\section*{Tadpole self-energy as a static lattice displacement}

\subsection*{Premises and conventions}

A finite set of electron orbitals $i$ (spin included) couples linearly to a finite set of harmonic modes $\nu$:
\begin{equation}
H=H_e+\sum_\nu W_\nu a_\nu^\dagger a_\nu+\sum_\nu \rho_\nu A_\nu ,\qquad
A_\nu=a_\nu+a_\nu^\dagger ,\qquad
\rho_\nu=\sum_{ij}g^\nu_{ij}c_i^\dagger c_j .
\label{eq:H}
\end{equation}
Here $W_\nu=\hbar\omega_\nu>0$ is the phonon energy, and each coupling matrix $g^\nu$ is Hermitian and has the dimension of energy. The electronic part is $H_e=\sum_{ij}h_{ij}c_i^\dagger c_j+V$, where $V$ is an electron-electron interaction that conserves the electron number. The zero-point energy is dropped. The coordinates $A_\nu$ are measured from the geometry at which the lattice is force-free when all orbitals are empty.

Averages $\langle\cdot\rangle$ are taken with the density operator $e^{-\beta H}/Z$, $\beta=1/k_BT$, either in the grand canonical ensemble, with $-\mu\hat N$ included in $H_e$, or at fixed electron number. Imaginary time has the dimension of inverse energy, and $X(\tau)=e^{\tau H}Xe^{-\tau H}$. The propagators are
\begin{equation}
G_{ij}(\tau)=-\langle T\,c_i(\tau)c_j^\dagger(0)\rangle ,\qquad
D^0_\nu(\tau)=-\langle T\,A_\nu(\tau)A_\nu(0)\rangle_0 ,
\label{eq:props}
\end{equation}
where the subscript 0 denotes free phonons. The static value is $D^0_\nu(0,0)=\int_0^\beta D^0_\nu(\tau)\,d\tau$.

The tadpole is the closed electron loop joined to the electron line by one phonon line of zero frequency:
\begin{equation}
\Sigma^T_{ij}=\sum_\nu g^\nu_{ij}\,D^0_\nu(0,0)\sum_{kl}g^\nu_{kl}\,G_{lk}(0^-) .
\label{eq:def}
\end{equation}
The loop contains the full $G$, and the line is the free $D^0$. In the grand canonical ensemble $G_{lk}(0^-)$ equals $\beta^{-1}\sum_n G_{lk}(i\omega_n)e^{i\omega_n0^+}$.

\subsection*{Statements}

\textbf{(A) Displacement.} The tadpole is the coupling evaluated at the mean lattice displacement:
\begin{equation}
\Sigma^T_{ij}=\sum_\nu g^\nu_{ij}\langle A_\nu\rangle ,\qquad
\langle A_\nu\rangle=-\frac{2\langle\rho_\nu\rangle}{W_\nu} .
\label{eq:main}
\end{equation}

\textbf{(B) Holstein model.} For one mode per site, coupling $g\,n_iA_i$, and $n$ electrons per site in a translation-invariant state,
\begin{equation}
\langle A_i\rangle=-\frac{2gn}{W},\qquad \Sigma^T=-\frac{2g^2n}{W} .
\label{eq:holstein}
\end{equation}

\textbf{(C) Equilibrium geometry.} If the coordinates are measured from the mean positions of the coupled system, the loop is cancelled by the linear lattice term, and the shift $\Sigma^T$ appears in the one-electron matrix $h$ instead.

\textbf{(D) Symmetry.} If $H$ and the density operator are invariant under a finite point group, modes that belong to a nontrivial irreducible representation contribute nothing to $\Sigma^T$.

\subsection*{Proof of (A)}

\textbf{Step 1: the averages exist.} Each $\rho_\nu$ is bounded, Hermitian and commutes with $a_\nu$. For any $\epsilon>0$,
\begin{equation}
\epsilon a_\nu^\dagger a_\nu+\rho_\nu A_\nu+\frac{\rho_\nu^2}{\epsilon}
=\Big(\sqrt\epsilon\,a_\nu+\frac{\rho_\nu}{\sqrt\epsilon}\Big)^\dagger\Big(\sqrt\epsilon\,a_\nu+\frac{\rho_\nu}{\sqrt\epsilon}\Big)\ge0 .
\end{equation}
With $\epsilon=W_\nu/2$, $H$ is bounded below by $\sum_\nu(W_\nu/2)a_\nu^\dagger a_\nu$ minus a constant, so $Z$ is finite.

\textbf{Step 2: the mean displacement.} From $[a_\nu,a_\nu^\dagger]=1$,
\begin{equation}
[H,a_\nu]=-W_\nu a_\nu-\rho_\nu ,\qquad [H,a_\nu^\dagger]=W_\nu a_\nu^\dagger+\rho_\nu .
\end{equation}
The density operator commutes with $H$, so cyclic permutation under the trace gives $\langle[H,X]\rangle=0$. Taking $X=a_\nu$ and $X=a_\nu^\dagger$ yields $\langle a_\nu\rangle=\langle a_\nu^\dagger\rangle=-\langle\rho_\nu\rangle/W_\nu$. Their sum is the second part of (\ref{eq:main}).

\textbf{Step 3: the phonon line.} Let $n_B=1/(e^{\beta W_\nu}-1)$. For $0<\tau<\beta$ the free averages $\langle a_\nu a_\nu^\dagger\rangle_0=n_B+1$ and $\langle a_\nu^\dagger a_\nu\rangle_0=n_B$ give
\begin{equation}
D^0_\nu(\tau)=-(n_B+1)e^{-W_\nu\tau}-n_Be^{W_\nu\tau} .
\end{equation}
Integration gives
\begin{equation}
D^0_\nu(0,0)=-\frac{(n_B+1)(1-e^{-\beta W_\nu})+n_B(e^{\beta W_\nu}-1)}{W_\nu}=-\frac{2}{W_\nu} ,
\label{eq:D0}
\end{equation}
because each of the two products in the numerator equals 1.

\textbf{Step 4: the loop.} At $\tau=0^-$ time ordering places $c_k^\dagger$ to the left and supplies one minus sign. Hence $G_{lk}(0^-)=\langle c_k^\dagger c_l\rangle$, and the loop sum in (\ref{eq:def}) is $\langle\rho_\nu\rangle$. Together with (\ref{eq:D0}) and Step 2,
\begin{equation}
D^0_\nu(0,0)\,\langle\rho_\nu\rangle=-\frac{2\langle\rho_\nu\rangle}{W_\nu}=\langle A_\nu\rangle .
\end{equation}
Multiplication by $g^\nu_{ij}$ and summation over $\nu$ prove the first part of (\ref{eq:main}).

\textbf{Step 5: its place in the electron equation.} Since $[c_k^\dagger c_l,c_i]=-\delta_{ik}c_l$,
\begin{equation}
\partial_\tau c_i=-\sum_l\Big(h_{il}+\sum_\nu g^\nu_{il}A_\nu\Big)c_l+[V,c_i] .
\end{equation}
Write $A_\nu=\langle A_\nu\rangle+\delta A_\nu$ and differentiate $G$. The step in the time ordering contributes the delta function, and
\begin{align}
-\partial_\tau G_{ij}-\sum_l\big(h_{il}+\Sigma^T_{il}\big)G_{lj}
={}&\delta(\tau)\delta_{ij}-\sum_{\nu l}g^\nu_{il}\langle T\,\delta A_\nu(\tau)c_l(\tau)c_j^\dagger(0)\rangle\nonumber\\
&+\langle T\,[V,c_i](\tau)c_j^\dagger(0)\rangle .
\end{align}
Thus $\Sigma^T$ adds to $h$ as a static, frequency-independent matrix. The remaining phonon term contains the displacement fluctuations $\delta A_\nu$. $\square$

\textbf{Mechanical reading.} Let $u$ be the coordinate of a mode with mass $m$, so that $u=\ell A$ with $\ell=\hbar/\sqrt{2mW}$. The elastic energy $\tfrac12m\omega^2u^2$ becomes $WA^2/4$. With the mean electronic force included, the potential is $WA^2/4+\langle\rho\rangle A$. Its derivative vanishes at $A=-2\langle\rho\rangle/W$, which is the displacement in (\ref{eq:main}).

\subsection*{Proof of (B)}

Take $L$ sites with periodic boundary conditions. In momentum space the coupling constant is $g/\sqrt L$. Translation invariance makes the average density component vanish for $q\ne0$, so the phonon line carries $q=0$. The $nL$ electrons then give
\begin{equation}
\Sigma^T=\frac{g}{\sqrt L}\left(-\frac2W\right)\frac{g}{\sqrt L}\,nL=-\frac{2g^2n}{W} .
\end{equation}
The displacement follows from (\ref{eq:main}) with $\langle\rho_i\rangle=gn$. $\square$

\subsection*{Proof of (C)}

Set $a_\nu=b_\nu-\langle\rho_\nu\rangle/W_\nu$ and $B_\nu=b_\nu+b_\nu^\dagger$. A shift by a real number preserves the commutator. Substitution into one mode of (\ref{eq:H}) gives
\begin{equation}
W_\nu a_\nu^\dagger a_\nu+\rho_\nu A_\nu
=W_\nu b_\nu^\dagger b_\nu+\big(\rho_\nu-\langle\rho_\nu\rangle\big)B_\nu
-\frac{2\langle\rho_\nu\rangle}{W_\nu}\rho_\nu+\frac{\langle\rho_\nu\rangle^2}{W_\nu} .
\label{eq:shift}
\end{equation}
The third term on the right is $\langle A_\nu\rangle\rho_\nu$. Summed over modes, it adds $\Sigma^T_{ij}$ to $h_{ij}$. In the second term the linear lattice force $-\langle\rho_\nu\rangle B_\nu$ contributes $-g^\nu_{ij}D^0_\nu(0,0)\langle\rho_\nu\rangle$ to the self-energy and cancels the loop. Accordingly $\langle B_\nu\rangle=\langle A_\nu\rangle+2\langle\rho_\nu\rangle/W_\nu=0$. $\square$

\subsection*{Proof of (D)}

Let the modes $A_\mu$ span a nontrivial irreducible representation with real matrices $\Gamma(R)$. Invariance of the density operator gives $\langle A_\mu\rangle=\sum_\lambda\Gamma_{\lambda\mu}(R)\langle A_\lambda\rangle$ for every group element $R$. Average this equation over the group. By the orthogonality theorem, applied to $\Gamma$ and the trivial representation, $\sum_R\Gamma_{\lambda\mu}(R)=0$. Hence $\langle A_\mu\rangle=0$. $\square$

The invariance of the density operator is needed. Consider three degenerate orbitals $x,y,z$ and a mode with coupling matrix $\kappa\,\mathrm{diag}(-1,-1,2)$. For one electron held in $z$, (\ref{eq:main}) gives $\langle A\rangle=-4\kappa/W$. For equal occupation of the three orbitals, $\langle\rho\rangle$ is proportional to the trace of the coupling matrix, which is zero.

\subsection*{Breathing mode of a degenerate level}

Let the orbitals form one irreducible level, with spin-independent coupling and no spin-orbit interaction. For a totally symmetric mode, $g_{ij}$ commutes with all symmetry operations, and Schur's lemma gives $g_{ij}=g\delta_{ij}$. Then $\rho=g\hat N$, and for $N$ electrons
\begin{equation}
\langle A\rangle=-\frac{2gN}{W},\qquad \Sigma^T=-\frac{2g^2N}{W} .
\label{eq:breath}
\end{equation}
At fixed $N$, $\rho=\langle\rho\rangle=gN$, and (\ref{eq:shift}) reduces to $Wb^\dagger b-g^2N^2/W$. The mode therefore lowers the ground-state energy by $g^2N^2/W$. Its contribution to the energy of adding one more electron is
\begin{equation}
-\frac{g^2\big[(N+1)^2-N^2\big]}{W}=\Sigma^T-\frac{g^2}{W} .
\label{eq:add}
\end{equation}
The first term is the level shift in the lattice already displaced by $N$ electrons. The second is the further relaxation caused by the added electron.

\subsection*{Numerical illustration: charging a model trap in a gate oxide}

A model trap has four equal neighbours at the corners of a regular tetrahedron, while the rest of the oxide is held fixed. Its threefold orbitally degenerate level is charged from empty to $N=$ 3 electrons at 300 K. The totally symmetric mode is the common radial motion $u$ of the four neighbours, counted positive outwards. Its kinetic energy is $4\cdot\tfrac12M\dot u^2$, so $m=4M$ and $\ell=\hbar/\sqrt{8MW}$.

The assumed parameters are a phonon energy $W=$ 40 meV, a coupling $g=$ 20 meV and a neighbour mass $M=$ 90 amu. Equation (\ref{eq:breath}) gives
\begin{equation}
\langle A\rangle=-3.00,\qquad \Sigma^T=-60.0\ \mathrm{meV} .
\end{equation}
The length unit is $\ell=$ 1.20 pm, so each neighbour moves inwards by 3.61 pm. The temperature does not enter, because $N$ is fixed and (\ref{eq:breath}) does not contain $T$.

The relaxation energy $g^2N^2/W$ is 90.0 meV. By (\ref{eq:add}), the mode lowers the energy of adding a further electron by 70.0 meV, of which 60.0 meV is the tadpole shift. If the coordinates are instead measured from the geometry of the charged trap, the mean displacement is zero and the same 60.0 meV is contained in the level energy.

The split of the addition energy in (\ref{eq:add}) can be read from the potential $WA^2/4+gNA$, plotted against $u=\ell A$ for 3 and 4 electrons at fixed $W=$ 40 meV, $g=$ 20 meV and $M=$ 90 amu. At the minimum for 3 electrons, the curve for 4 lies lower by the tadpole shift of 60.0 meV. The remaining 10.0 meV is gained as the neighbours move further inwards to the new minimum.

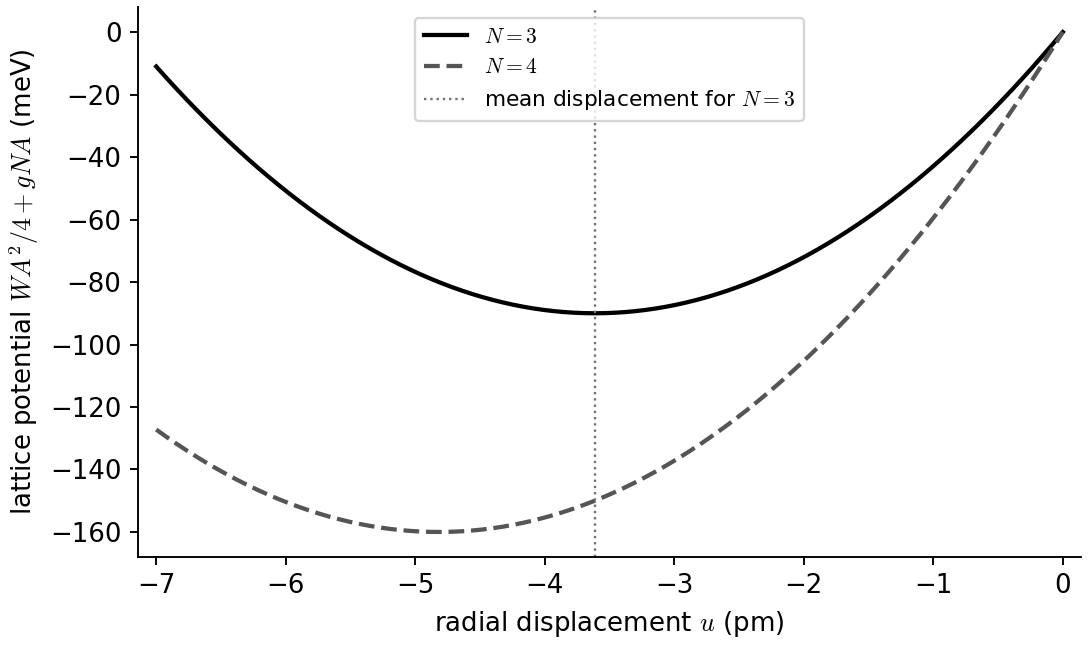

